Analytic first derivatives of the decoupling matrix X and the renormalisation matrix R

1. Premises and conventions

Two matrices reduce the four-component Dirac equation of an electron in a finite basis to a two-component equation. The decoupling matrix X gives the small component of an electronic state in terms of its large component, and the renormalisation matrix R restores the norm. Both can depend on a real parameter λ that changes the basis or the potential, such as a nuclear coordinate or the exponent of a Gaussian. We derive dX/dλ and dR/dλ from the solution at a single value of λ and the derivatives of the integrals.

We use Hartree atomic units: ħ, the electron mass, the elementary charge and 4πε₀ are 1. Lengths are in bohr, energies are in hartree (27.211 eV), and the speed of light is c = 137.036. A prime means d/dλ, a dagger means the conjugate transpose, and I is a unit matrix. Block matrices are written row by row, with semicolons between the rows, so [a; b] is a stacked on top of b.

One electron moves in a real scalar potential v. With the rest energy subtracted, its Dirac equation is

v ψL + c (σ·p̂) ψS = ε ψL,
c (σ·p̂) ψL + (v − 2c²) ψS = ε ψS.   (1)

Here σ stands for the Pauli matrices and p̂ for the momentum operator. The large component ψL and the small component ψS each have two spin entries. We expand ψL in n two-component functions χ_μ and ψS in the n functions (σ·p̂)χ_μ/(2c), a choice called restricted kinetic balance. Four Hermitian n × n matrices of integrals occur:

S_μν = ⟨χ_μ|χ_ν⟩,
T_μν = ⟨χ_μ|p̂²/2|χ_ν⟩,
V_μν = ⟨χ_μ|v|χ_ν⟩,
W_μν = ⟨χ_μ|(σ·p̂) v (σ·p̂)|χ_ν⟩.

Project the first line of (1) on the large-component functions and the second line on the small-component functions. Because (σ·p̂)² = p̂², the coupling terms both become T, the term −2c² becomes −T, and the overlap of the small-component functions becomes N = T/(2c²). The Hamiltonian matrix h and the metric M, both of size 2n × 2n, are therefore

h = [V, T; T, W/(4c²) − T],   M = [S, 0; 0, N].   (2)

With the eigenvectors as the columns of C and the eigenvalues on the diagonal of Λ, the equation to solve is

h C = M C Λ,   C†MC = I.   (3)

Three premises are made for λ in a neighbourhood of the point λ₀ at which the derivatives are wanted.

Premise 1. The matrices S, T, V and W are continuously differentiable in λ, and S and T are positive definite. Then M is positive definite, and (3) has 2n real eigenvalues and an invertible C.

Premise 2. The n highest eigenvalues lie strictly above the n lowest. We call the upper group electronic and label it with i, and we call the lower group positronic and label it with p. Degeneracy within either group is allowed.

The two groups have the diagonal eigenvalue matrices Λ₊ and Λ₋. Their eigenvectors form two matrices of size 2n × n,

C₊ = [CL₊; CS₊],   C₋ = [CL₋; CS₋],

where CL and CS are single symbols for the square blocks of large-component and small-component coefficients. The normalisation in (3) reads

C₊†MC₊ = I,   C₋†MC₋ = I,   C₋†MC₊ = 0.   (4)

Premise 3. The block CL₊ is invertible.

Premises 2 and 3 both hold if v ≤ 0 everywhere and the n highest eigenvalues lie above −2c². To see this, note that v ≤ 0 makes W negative semidefinite. A vector u = [0; y] with no large component then obeys

u†hu ≤ −y†Ty = −2c² u†Mu.

Such vectors fill a space of dimension n, so by the Courant–Fischer min–max theorem the n lowest eigenvalues are at or below −2c². This gives Premise 2. Every nonzero combination u of electronic eigenvectors obeys the opposite inequality, u†hu > −2c² u†Mu, so its large component cannot vanish. This gives Premise 3.

2. Definition of X and R

The decoupling matrix is defined by

CS₊ = X CL₊,   that is,   X = CS₊ (CL₊)⁻¹.   (5)

If C₊ is replaced by C₊A with any invertible n × n matrix A, the factors A and A⁻¹ cancel in (5). Thus X is a property of the space spanned by the electronic eigenvectors, which we call the electronic subspace, and it is the same for every basis of that space.

Each vector of this subspace has the form [y; Xy]. By (2) its squared norm is y†S̃y, with

S̃ = S + X†NX.   (6)

We want a two-component equation whose metric is the ordinary overlap S. We therefore write y = Rφ and require R†S̃R = S.

To construct R, solve the Hermitian generalised eigenvalue problem of S̃ with the metric S. It gives an invertible matrix G and a diagonal matrix s such that

G†SG = I,   G†S̃G = s,   G⁻¹ = G†S.   (7)

The third relation follows from the first. Since X†NX is positive semidefinite, each diagonal entry s_k is at least 1. The numbers r_k = 1/√s_k therefore satisfy 0 < r_k ≤ 1. Collect them in the diagonal matrix r and define

R = G r G⁻¹.   (8)

The columns of G are eigenvectors of R, and the r_k are its eigenvalues. The requirement on the norm is met, because r s r = I and so

G†(R†S̃R)G = r (G†S̃G) r = I = G†SG.

From (7) we also have S̃⁻¹ = G r² G†. Multiplying by S from the right gives G r² G⁻¹, which is R². Hence

R² = Q,   where Q = S̃⁻¹S.   (9)

Our convention is thus that R is the square root of Q with positive eigenvalues. The eigenvectors in G are orthonormal in the metric S, and R need not be Hermitian.

The two steps combine into one matrix Y of size 2n × n, which defines the two-component Hamiltonian H:

Y = [I; X] R,   Y†MY = S,   H = Y†hY.   (10)

Put Φ = R⁻¹CL₊, so that YΦ = C₊. Equations (3) and (4) give Φ†HΦ = Λ₊ and Φ†SΦ = I. The second relation says that the inverse of Φ† is SΦ, and the first then becomes

H Φ = S Φ Λ₊.

So H reproduces all n electronic eigenvalues of (3) in the given basis. In this sense it is the exact two-component (X2C) Hamiltonian.

3. A differentiable basis of the electronic subspace

At a degeneracy, (3) does not fix the individual eigenvectors, so we cannot assume that they are differentiable in λ. By section 2, a differentiable basis of the whole electronic subspace is enough for X. We now show that one exists.

For a complex number z that is not an eigenvalue, (3) gives

(zM − h)⁻¹ = C (zI − Λ)⁻¹ C†.

Choose a closed counterclockwise contour in the z plane that encloses the electronic eigenvalues at λ₀ and leaves the positronic ones outside. Premise 2 makes this possible. Eigenvalues depend continuously on λ, so the same contour separates the two groups near λ₀. The residue theorem, with i in the factor 2πi denoting the imaginary unit, gives

P(λ) = (1/(2πi)) ∮ (zM − h)⁻¹ M dz = C₊C₊†M.   (11)

By (4), PC₊ = C₊ and PC₋ = 0, so P projects on the electronic subspace. The contour is fixed, and on it the integrand is continuously differentiable in λ by Premise 1. Hence P is differentiable.

The n columns of P(λ)C₊(λ₀) lie in the electronic subspace at λ. They equal the columns of C₊ at λ₀, and by continuity they stay linearly independent nearby. They are a basis of the kind we need.

From here on, let B(λ) = [BL; BS] be any differentiable basis of the electronic subspace with B(λ₀) = C₊. It can be written as B = C₊A with an invertible A(λ). Equations (5) and (3) then give

BS = X BL,   h B = M B E,   (12)

where E = A⁻¹Λ₊A. At λ₀ we have A = I and E = Λ₊, while away from λ₀ the matrix E need not be diagonal. Both X and E are differentiable, because they can be expressed through differentiable matrices as X = BS BL⁻¹ and E = (B†MB)⁻¹B†hB.

4. The response of the electronic subspace

All quantities are now evaluated at λ₀ after differentiation. The 2n columns of C are a complete basis, so B′ has a unique expansion

B′ = C₊K + C₋U   (13)

with n × n matrices K and U. The matrix K mixes and rescales electronic vectors among themselves. The matrix U mixes positronic vectors into electronic ones, and its entries are called the electron–positron rotations. Multiplying (13) by C₋†M and using (4) shows that U = C₋†MB′.

Differentiate the second equation of (12) with the product rule, and insert B = C₊ and E = Λ₊:

h′C₊ + hB′ = M′C₊Λ₊ + MB′Λ₊ + MC₊E′.

Multiply from the left by C₋†. Three of the five terms simplify.

First, the conjugate transpose of (3) gives C₋†h = Λ₋C₋†M, so C₋†hB′ = Λ₋U.

Second, C₋†MB′Λ₊ = UΛ₊.

Third, C₋†MC₊E′ = 0 by (4), which removes the unknown E′.

What remains is

UΛ₊ − Λ₋U = C₋†h′C₊ − C₋†M′C₊Λ₊.

Since Λ₊ and Λ₋ are diagonal, the entry in row p and column i of the left side is (ε_i − ε_p)U_pi. Dividing by the energy difference gives

U_pi = [C₋†(h′ − ε_i M′)C₊]_pi / (ε_i − ε_p).   (14)

Every denominator is the difference between an electronic and a positronic eigenvalue, and it is positive by Premise 2. No difference between two electronic eigenvalues occurs, so (14) holds for degenerate levels as it stands. The energy that multiplies M′ is the electronic one, ε_i.

The matrices h′ and M′ have the block form (2), with S, T, V and W replaced by their derivatives. If λ changes the potential and leaves the basis fixed, M′ is zero. If λ is a basis exponent, the term in M′ has to be kept, since S and T depend on the basis functions.

5. The derivative of X

Differentiate the first equation of (12):

BS′ = X′ CL₊ + X BL′.

The upper and lower halves of (13) are

BL′ = CL₊K + CL₋U,
BS′ = CS₊K + CS₋U.

Insert them and collect the terms in K and in U:

X′ CL₊ = (CS₊ − X CL₊) K + (CS₋ − X CL₋) U.

The first bracket is zero by the definition (5), whatever K may be. Premise 3 lets us multiply by the inverse of CL₊, and we obtain the first result:

X′ = (CS₋ − X CL₋) U (CL₊)⁻¹,   (15)

with U from (14). Because K has dropped out, only electron–positron rotations enter X′. The freedom in the choice of B has dropped out with it, since (14) contains nothing but the solution at λ₀ and the derivatives of the integrals.

Conversely, every nonzero U changes X. Written in blocks, the last relation of (4) is

CL₋†S CL₊ + CS₋†N X CL₊ = 0,

so CL₋†S = −CS₋†NX. Put this into the normalisation CL₋†S CL₋ + CS₋†N CS₋ = I to find

CS₋†N (CS₋ − X CL₋) = I.

The bracket in (15) is therefore invertible, and X′ vanishes if and only if U does.

6. The derivative of R

With X′ known, the product rule applied to (6) gives

S̃′ = S′ + X†N′X + X′†NX + X†NX′,   (16)

where N′ = T′/(2c²). Next, write the definition of Q as S̃Q = S and differentiate it. This gives S̃′Q + S̃Q′ = S′, or

Q′ = S̃⁻¹(S′ − S̃′Q).   (17)

Before differentiating R, we show that it is differentiable. The eigenvalues r_k² of Q are positive. Take a fixed counterclockwise contour around them that lies in the half plane Re z > 0, where the principal square root √z is analytic. With Q = G r² G⁻¹, the residue theorem gives

R = (1/(2πi)) ∮ √z (zI − Q)⁻¹ dz.

The integrand is continuously differentiable in λ, so R is differentiable, even where some of the r_k coincide.

Now differentiate R² = Q, keeping the order of the factors:

R R′ + R′ R = Q′ = (S̃⁻¹S)′.   (18)

This is the second result. It is a Sylvester equation, a linear equation in which the unknown matrix R′ is multiplied from the left in one term and from the right in the other.

To solve it, go to the eigenbasis of R by defining D = G⁻¹R′G. Here G is the matrix at λ₀, and no derivative of G is needed. Multiply (18) by G⁻¹ from the left and by G from the right, and use (8):

r D + D r = G⁻¹Q′G.

The entry in row k and column l of the left side is (r_k + r_l)D_kl. Hence

D_kl = (G⁻¹Q′G)_kl / (r_k + r_l),   R′ = G D G†S.   (19)

All r_k are positive, so no denominator vanishes, and (18) has one and only one solution.

The numerator can be formed without inverting a matrix. Define the two Hermitian matrices

Θ = G†S′G,   Σ = G†S̃′G.

Insert S̃⁻¹ = G r² G† and QG = G r² into (17). This gives G⁻¹Q′G = r²(Θ − Σ r²), and (19) becomes

D_kl = r_k² (Θ_kl − r_l² Σ_kl) / (r_k + r_l).   (20)

As a check, the solution must preserve the condition R†S̃R = S to first order. The derivative of the left side is R′†S̃R + R†S̃′R + R†S̃R′. Multiplied by G† from the left and by G from the right, it becomes

D† r⁻¹ + r Σ r + r⁻¹ D.

By (20), the first and third terms together have the entries

[r_l (Θ_kl − r_k² Σ_kl) + r_k (Θ_kl − r_l² Σ_kl)] / (r_k + r_l) = Θ_kl − r_k r_l Σ_kl.

The middle term cancels the part in Σ. What is left is Θ = G†S′G, as required.

If R commutes with Q′, then (G⁻¹Q′G)_kl vanishes whenever r_k ≠ r_l. The remaining denominators are 2r_k, and (19) reduces to R′ = ½R⁻¹Q′. This case includes n = 1.

7. Derivatives of two-component operators

Let Ω be the Hermitian 2n × 2n matrix of an operator in the four-component basis. Its two-component form is

ω = Y†ΩY.

This transformation is called the picture change. Since YΦ = C₊, it preserves all matrix elements between electronic states: Φ†ωΦ = C₊†ΩC₊. The Hamiltonian H is the case Ω = h. From (10) and the product rule,

Y′ = [0; X′] R + [I; X] R′,
ω′ = Y†Ω′Y + Y′†ΩY + Y†ΩY′.   (21)

The derivative ω′ thus has three parts: one from the integrals Ω′, one from X′ and one from R′.

For the Hamiltonian, (21) leads to a further check. Let φ_i be column i of Φ, so that C_i = Yφ_i is the corresponding column of C₊. Differentiate the identity H − εS = Y†(h − εM)Y with the number ε held fixed. Then set ε = ε_i and take the expectation value with φ_i. The terms containing Y′ vanish, because (h − ε_i M)C_i = 0. Therefore

φ_i†(H′ − ε_i S′)φ_i = C_i†(h′ − ε_i M′)C_i.   (22)

For a non-degenerate level, the Hellmann–Feynman theorem identifies the right side with ε_i′. The two-component and four-component equations then give the same slope of the level.

Under Premises 1 to 3, the complete calculation has four steps.

Step 1. Solve (3), form X and S̃ from (5) and (6), and obtain G, r and R from (7) and (8).

Step 2. Form h′ and M′ from the derivatives of the integrals, and obtain U from (14) and X′ from (15).

Step 3. Form S̃′ from (16), and obtain D from (20) and R′ from (19).

Step 4. Insert X′ and R′ into (21) for each operator of interest.

Both diagonalisations belong to Step 1, which contains no derivative. They can therefore be reused for any number of parameters.

8. Illustration: the exponent of one Gaussian on Au

The model is one electron bound to a gold nucleus, treated as a point charge Z = 79. With ρ the distance from the nucleus, the potential is v = −Z/ρ. The basis is one normalised s-type Gaussian,

χ = (2ζ/π)^(3/4) exp(−ζρ²),

with the assumed exponent ζ₀ = 2000 bohr⁻². All numbers below belong to this model. We choose λ = ln(ζ/ζ₀), so a prime means ζ d/dζ. Dividing a primed quantity by ζ₀ gives its derivative with respect to ζ itself at that point.

The spin-dependent part of W contains the cross product ∇χ × ∇χ, which is zero. The two spin directions therefore give identical, uncoupled problems. We treat one of them, so n = 1 and X and R are numbers.

The integrals. The density χ² has the moments

⟨1/ρ⟩ = 2√(2ζ/π),   ⟨ρ⟩ = √(2/(πζ)),   ⟨ρ²⟩ = 3/(4ζ).

Since |∇χ|² = 4ζ²ρ²χ², we have T = 2ζ²⟨ρ²⟩ and W = −4Zζ²⟨ρ⟩. Thus

S = 1,   T = 3ζ/2,   V = −2Z√(2ζ/π),   W = 2ζV = 4TV/3.

Each integral is a power of ζ, so

S′ = 0,   T′ = T,   N′ = N,   V′ = V/2,   W′ = 3W/2.

Using W/(4c²) = 2NV/3, the four matrices are

h = [V, T; T, 2NV/3 − T],   M = [1, 0; 0, N],
h′ = [V/2, T; T, NV − T],   M′ = [0, 0; 0, N].

The eigenvectors. For a vector proportional to [1; x], the first row of (3) gives ε = V + Tx. Inserting this into the second row and dividing by −T gives

N x² + b x − 1 = 0,   with b = 1 + V/(6c²).   (23)

With d = √(b² + 4N), the roots are

x₊ = (d − b)/(2N),   x₋ = −(d + b)/(2N).

Their sum is −b/N, their product is −1/N, and their difference x₊ − x₋ is d/N. The eigenvalues ε± = V + Tx± are separated by Td/N = 2c²d. The normalised eigenvectors are

C± = ℓ± [1; x±],   ℓ± = 1/√(1 + N x±²).

By (5), (6) and (9), X = x₊, S̃ = 1 + NX² and R = ℓ₊.

The derivatives. The numerator of (14) is

ℓ₊ℓ₋ [V/2 + T(x₊ + x₋) + (NV − T − ε₊N) x₊x₋].

With the sum and product of the roots, and T/N = 2c², the square bracket becomes V/2 − 2c²b − V + 2c² + ε₊. Inserting b and ε₊ reduces it to TX + V/6. Hence

U = ℓ₊ℓ₋ (TX + V/6)/(2c²d).

In (15), the bracket is ℓ₋(x₋ − x₊) = −ℓ₋d/N, and CL₊ = ℓ₊. The product of the roots also gives 1 + Nx₋² = 1 − x₋/x₊ = d/(NX), so ℓ₋² = NX/d. Together these give

X′ = −(X/d) [NX + V/(12c²)].   (24)

We can confirm (24) without any eigenvectors by differentiating (23) at x = X:

(2NX + b) X′ + NX² + XV/(12c²) = 0.

Since 2NX + b = d, this is the same result. Finally, (16) and (20) with G = 1 and r = R give

S̃′ = NX² + 2NXX′,   R′ = −R³S̃′/2.   (25)

The numbers. At ζ₀ the integrals and eigenvalues, in hartree, are

T = 3000.0,   V = -5637.8,   W/(4c²) = -300.2,
ε₊ = -2718.7,   ε₋ = -44235.5.

The potential is negative and ε₊ lies above −2c² = -37557.7 hartree, so Premises 2 and 3 hold by the criterion of section 1. The dimensionless quantities are

N = 0.079877,   b = 0.94996,   d = 1.1054,
ℓ₋ = 0.26517,   X = 0.97306,   R = 0.96420.

Equations (14), (15) and (25) give

U = 0.012191,   X′ = −0.046396,
S̃′ = 0.068419,   R′ = −0.030665.

Both X and R decrease as the exponent grows through ζ₀.

We apply these values to two operators. One is the Hamiltonian h, for which ω = H = ε₊. The other is the potential energy, Ω = [V, 0; 0, W/(4c²)], for which ω = -5505.7 hartree. For a real symmetric Ω and n = 1,

ω = R² (Ω₁₁ + 2XΩ₁₂ + X²Ω₂₂),

and the three parts of (21) are

integral part: R² (Ω₁₁′ + 2XΩ₁₂′ + X²Ω₂₂′),
X′ part: 2R² (Ω₁₂ + XΩ₂₂) X′,
R′ part: 2RR′ (Ω₁₁ + 2XΩ₁₂ + X²Ω₂₂).

Their values, in hartree, are:

Part | Hamiltonian | Potential energy
integral part | -230.09 | -3017.12
X′ part | 18.23 | 25.20
R′ part | 172.93 | 350.21
total | -38.93 | -2641.72

The four-component expression on the right of (22) gives -38.93 hartree, equal to the total for the Hamiltonian. For a check that uses no derivative formula, we solve (23) again at λ = ±δ with δ = 0.0001 and form the central difference [f(δ) − f(−δ)]/(2δ) of each quantity f:

Derivative | Analytic | Central difference
X′ | −0.046396 | −0.046396
R′ | −0.030665 | −0.030665
H′ (hartree) | −38.929 | −38.929
ω′ of the potential energy (hartree) | −2641.7 | −2641.7

The total H′ is negative, so a small increase of the exponent from ζ₀ lowers the electronic level of the model. Holding X and R fixed would keep the integral part alone. That would make the slope of the level 5.9 times its full value, and it would overstate the magnitude of the slope of the potential energy by 14 percent.

The figure compares the exact level ε₊ with the value of H obtained when X and R are held at their values for ζ₀ = 2000 bohr⁻², both as functions of λ for Z = 79. The two curves cross at λ = 0, where the tangent to the exact level has the full slope H′ = -38.93 hartree and the tangent to the other curve has the slope of the integral part alone, -230.09 hartree. The exact level has its minimum just above ζ₀, while holding X and R fixed moves the minimum to a larger exponent and a lower energy.

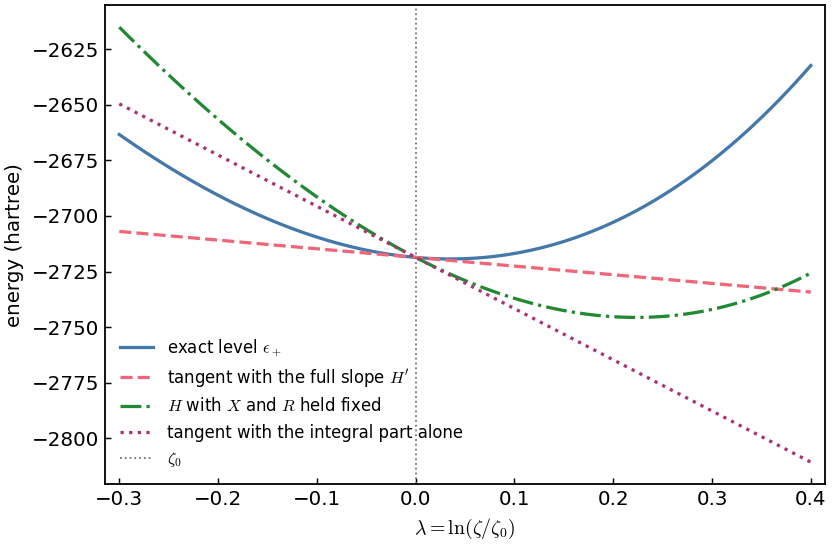

